# Best dose for contrast under the logarithmic mixing rule

**Conventions.** $R$ is the dissolution rate of a diazonaphthoquinone (DNQ)–novolac film, as thickness removed per time, in a fixed developer at a fixed temperature. $R_\mathrm{n}$ is the rate of the novolac without DNQ. The loading $c$ is the mass fraction of the DNQ compound in the film before exposure. The dose $E$ is the energy per area accumulated at the point considered. The fraction of DNQ groups still intact is $m$. Logarithms are natural, $\mathrm{e}$ is their base, and a rate inside a logarithm is divided by a fixed unit rate.

The coefficients $a>0$ and $b>0$ are dimensionless. At loading $c$, fully intact DNQ lowers $\ln R$ by $ac$, and fully converted DNQ, now a carboxylic acid, raises it by $bc$, both relative to $\ln R_\mathrm{n}$.

## Problem 1. The mixing rule for a triester

Each molecule of a triester carries three DNQ groups. Assume that the groups contribute additively and equally to $\ln R$, and that each group is intact with probability $m$, independently of the others. Find $R$ as a function of $m$.

**Solution.** A molecule with $k$ intact groups has $3-k$ converted ones. If all molecules were of this kind, they would shift $\ln R$ by

$$
c\left[-a\,\frac{k}{3}+b\,\frac{3-k}{3}\right].
$$

The fraction of molecules with $k$ intact groups is binomial,

$$
P_k=\binom{3}{k}m^k(1-m)^{3-k},\qquad k=0,1,2,3 .
$$

By additivity the total shift is the average over $P_k$. The bracket is linear in $k$, so the average needs the mean of $k$, which is $3m$. Hence

$$
\ln R=\ln R_\mathrm{n}-acm+bc(1-m),
$$

$$
R=R_\mathrm{n}\exp\left[-acm+bc(1-m)\right].
$$

This is the Meyerhofer logarithmic mixing rule. Under the stated additivity, partly converted triester molecules need no coefficients of their own.

## Problem 2. From dose to dissolution rate

Let a dose increment $dE$ convert each intact group with probability $C\,dE$, where $C$ is constant and the same for all groups. Find $R(E)$ and its limits at zero and at large dose.

**Solution.** The intact fraction obeys

$$
\frac{dm}{dE}=-Cm,\qquad m(0)=1,
$$

so that $m=\mathrm{e}^{-CE}$. Define the total logarithmic span

$$
B=(a+b)c .
$$

Collecting the terms in $m$ in the mixing rule gives

$$
\ln R(E)=\ln R_\mathrm{n}+bc-B\,\mathrm{e}^{-CE}.
$$

The limits are

$$
R_0=R_\mathrm{n}\,\mathrm{e}^{-ac}\quad(E=0),\qquad
R_\infty=R_\mathrm{n}\,\mathrm{e}^{bc}\quad(E\to\infty).
$$

Their ratio is $R_\infty/R_0=\mathrm{e}^{B}$. The novolac rate cancels from it, so $B$ follows from the two limiting rates alone:

$$
B=\ln\frac{R_\infty}{R_0}.
$$

## Problem 3. The dose of steepest response

An image delivers the dose $E(x)=E_\mathrm{s}I(x)$, where $E_\mathrm{s}$ is an adjustable exposure scale and $I(x)$ is a fixed relative intensity. Which local dose gives the largest relative change of $R$ per distance at a chosen point of the image?

**Solution.** The chain rule gives

$$
\frac{d\ln R}{dx}=\gamma\,\frac{d\ln I}{dx},\qquad
\gamma=\frac{d\ln R}{d\ln E}.
$$

The scale $E_\mathrm{s}$ drops out of $d\ln I/dx$. At a point where this gradient is not zero, the task is therefore to maximise $\gamma$. With $u=CE$,

$$
\gamma=u\,\frac{d}{du}\left(-B\,\mathrm{e}^{-u}\right)=B\,u\,\mathrm{e}^{-u}
=(a+b)c\,CE\,\mathrm{e}^{-CE}.
$$

Its derivative is

$$
\frac{d\gamma}{du}=B(1-u)\,\mathrm{e}^{-u},
$$

which is positive for $u<1$ and negative for $u>1$. The single maximum over all positive doses is thus at

$$
\boxed{E^*=\frac1C,\qquad \gamma_\mathrm{max}=\frac{(a+b)c}{\mathrm{e}}}
$$

At this dose $m=1/\mathrm{e}$, whatever the values of $a$, $b$ and $c$. The rate there is

$$
R(E^*)=R_\mathrm{n}\exp\left(bc-\frac{B}{\mathrm{e}}\right)
=R_\infty^{\,1-1/\mathrm{e}}\,R_0^{\,1/\mathrm{e}} .
$$

The logarithm of the dose matters here. The derivative with respect to the dose itself, $d\ln R/dE=BC\,\mathrm{e}^{-CE}$, falls steadily from $E=0$. The factor $E$ that turns it into $\gamma$ creates the maximum.

## Problem 4. Two regions with a finite dose ratio

A dark region receives the dose $E_\mathrm{d}$ and a bright region receives $E_\mathrm{b}=rE_\mathrm{d}$, with fixed $r>1$. Find the exposure that maximises the ratio of their dissolution rates, and relate it to $E^*$.

**Solution.** Let $u=CE_\mathrm{d}$. The logarithm of the rate ratio is

$$
G(u)=\ln\frac{R(E_\mathrm{b})}{R(E_\mathrm{d})}
=B\left(\mathrm{e}^{-u}-\mathrm{e}^{-ru}\right),
$$

and its derivative is

$$
\frac{dG}{du}=B\,\mathrm{e}^{-u}\left[r\,\mathrm{e}^{-(r-1)u}-1\right].
$$

The bracket decreases with $u$ and changes sign once, from positive to negative, where $\mathrm{e}^{(r-1)u}=r$. The maximum is therefore at

$$
E_\mathrm{d}=\frac{1}{C}\,\frac{\ln r}{r-1},\qquad
E_\mathrm{b}=\frac{1}{C}\,\frac{r\ln r}{r-1}.
$$

At this point $\mathrm{e}^{-u}=r^{-1/(r-1)}$ and $\mathrm{e}^{-ru}=r^{-r/(r-1)}$. The first equals $r$ times the second, so

$$
G_\mathrm{max}=B\,(r-1)\,r^{-r/(r-1)} .
$$

To locate the pair relative to $E^*$, set $s=\tfrac12\ln r$. The geometric mean of the two doses is

$$
\sqrt{E_\mathrm{d}E_\mathrm{b}}=\frac1C\,\frac{\sqrt r\,\ln r}{r-1}
=\frac1C\,\frac{s}{\sinh s}.
$$

Since $\sinh s>s$ for $s>0$, this mean lies below $1/C$. As $r\to1$ it tends to $1/C$, and $G_\mathrm{max}/\ln r$ tends to $B/\mathrm{e}$. Problem 3 is thus the limit of a small dose difference.

## Problem 5. What a fast novolac contributes

The span $B$ does not contain $R_\mathrm{n}$. Show how a faster novolac can nevertheless raise $\gamma_\mathrm{max}$ when the unexposed rate $R_0$ is prescribed.

**Solution.** If $R_\mathrm{n}$ alone is raised, $R_0$ and $R_\infty$ grow by the same factor, and $\gamma_\mathrm{max}$ stays unchanged. A prescribed $R_0<R_\mathrm{n}$ instead fixes the inhibition that is needed:

$$
ac=\ln\frac{R_\mathrm{n}}{R_0}.
$$

Inserting this into the peak slope gives

$$
\gamma_\mathrm{max}=\frac{1}{\mathrm{e}}\left(\ln\frac{R_\mathrm{n}}{R_0}+bc\right).
$$

At fixed $R_0$, $b$ and $c$, a novolac faster by a factor $f$ requires $a$ to grow by $(\ln f)/c$. The peak slope then grows by $(\ln f)/\mathrm{e}$. The gain comes from the stronger inhibition, and the faster novolac makes room for it without changing the unexposed rate.

## Problem 6. Fast novolac, strongly inhibiting triester

Consider a model resist with the following assumed parameters:

| Parameter | Assumed value |
|---|---|
| Novolac rate $R_\mathrm{n}$ | 100 nm/s |
| Triester loading $c$ | 0.2 |
| Inhibition coefficient $a$ | 25 |
| Acceleration coefficient $b$ | 5 |
| Exposure constant $C$ | 0.015 cm²/mJ |

1. Find the limiting rates, the best dose and the peak slope.
2. Find the slope at half and at twice the best dose.
3. A film of thickness 1000 nm is exposed uniformly through its depth, with a bright-to-dark dose ratio $r=$ 3. Choose the doses for the largest rate ratio. Find the time to clear the bright region and the thickness lost in the dark region during that time, for dissolution straight downwards.
4. Compare the peak slope with that of a second model resist, whose novolac has the assumed rate 10 nm/s and whose $R_0$, $b$, $c$ and $C$ are the same.

**Solution.**

**Part 1.** The inhibition exponent is $ac=$ 5, the acceleration exponent is $bc=$ 1, and their sum is $B=$ 6. The limiting rates are $R_0=$ 0.674 nm/s and $R_\infty=$ 272 nm/s. The best dose is

$E^*=1/C=$ 66.7 mJ/cm²,

and the peak slope is

$\gamma_\mathrm{max}=B/\mathrm{e}=$ 2.21.

**Part 2.** Inserting $u=\tfrac12$, $1$ and $2$ into $m=\mathrm{e}^{-u}$, $R=R_\mathrm{n}\exp(bc-B\mathrm{e}^{-u})$ and $\gamma=Bu\,\mathrm{e}^{-u}$ gives:

| $E/E^*$ | $E$ (mJ/cm²) | $m$ | $R$ (nm/s) | $\gamma$ |
|---|---|---|---|---|
| 1/2 | 33.3 | 0.607 | 7.14 | 1.82 |
| 1 | 66.7 | 0.368 | 29.9 | 2.21 |
| 2 | 133 | 0.135 | 121 | 1.62 |

Halving the dose costs less slope than doubling it, although doubling gives the higher rate.

**Part 3.** Problem 4 gives $E_\mathrm{d}=$ 36.6 mJ/cm² and $E_\mathrm{b}=$ 110 mJ/cm². These doses lie on either side of $E^*$, and their geometric mean is 63.4 mJ/cm². The rates are 8.51 nm/s in the dark region and 85.7 nm/s in the bright region, a ratio of 10.1.

With depth-independent rates, the bright region clears in the thickness divided by its rate, which is 11.7 s. During this time the dark region loses 99.3 nm. The dose ratio of 3 has thus become a rate ratio of 10.1.

**Part 4.** The slower novolac reaches the same $R_0$ with the smaller coefficient $a=\ln(R_\mathrm{n}/R_0)/c=$ 13.5, where $R_\mathrm{n}$ is now its own rate. Its peak slope is 1.36, against 2.21 for the fast novolac. The difference, 0.847, equals $(\ln f)/\mathrm{e}$ with the rate factor $f=$ 10. Both resists have the same best dose, because $C$ is the same. In this model the fast novolac with the strong inhibitor therefore gains contrast at unchanged unexposed rate and unchanged best dose.

Both curves peak at the same dose, $E^*=$ 66.7 mJ/cm², and the one for the fast novolac lies higher throughout. They show the slope $\gamma$ against the local dose $E$ for novolac rates of 100 nm/s and 10 nm/s, with $R_0=$ 0.674 nm/s, $b=$ 5, $c=$ 0.2 and $C=$ 0.015 cm²/mJ held fixed.

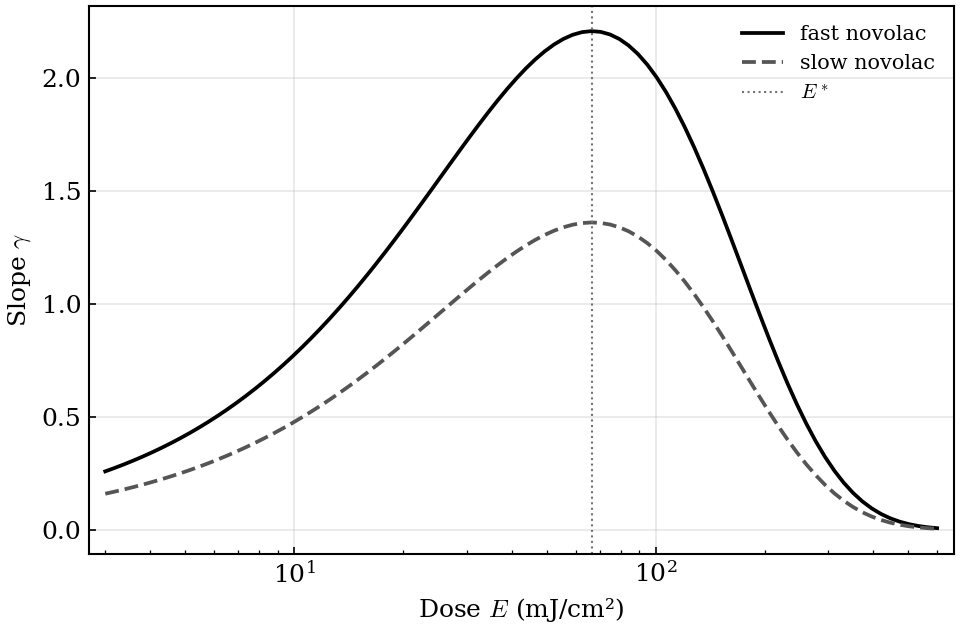

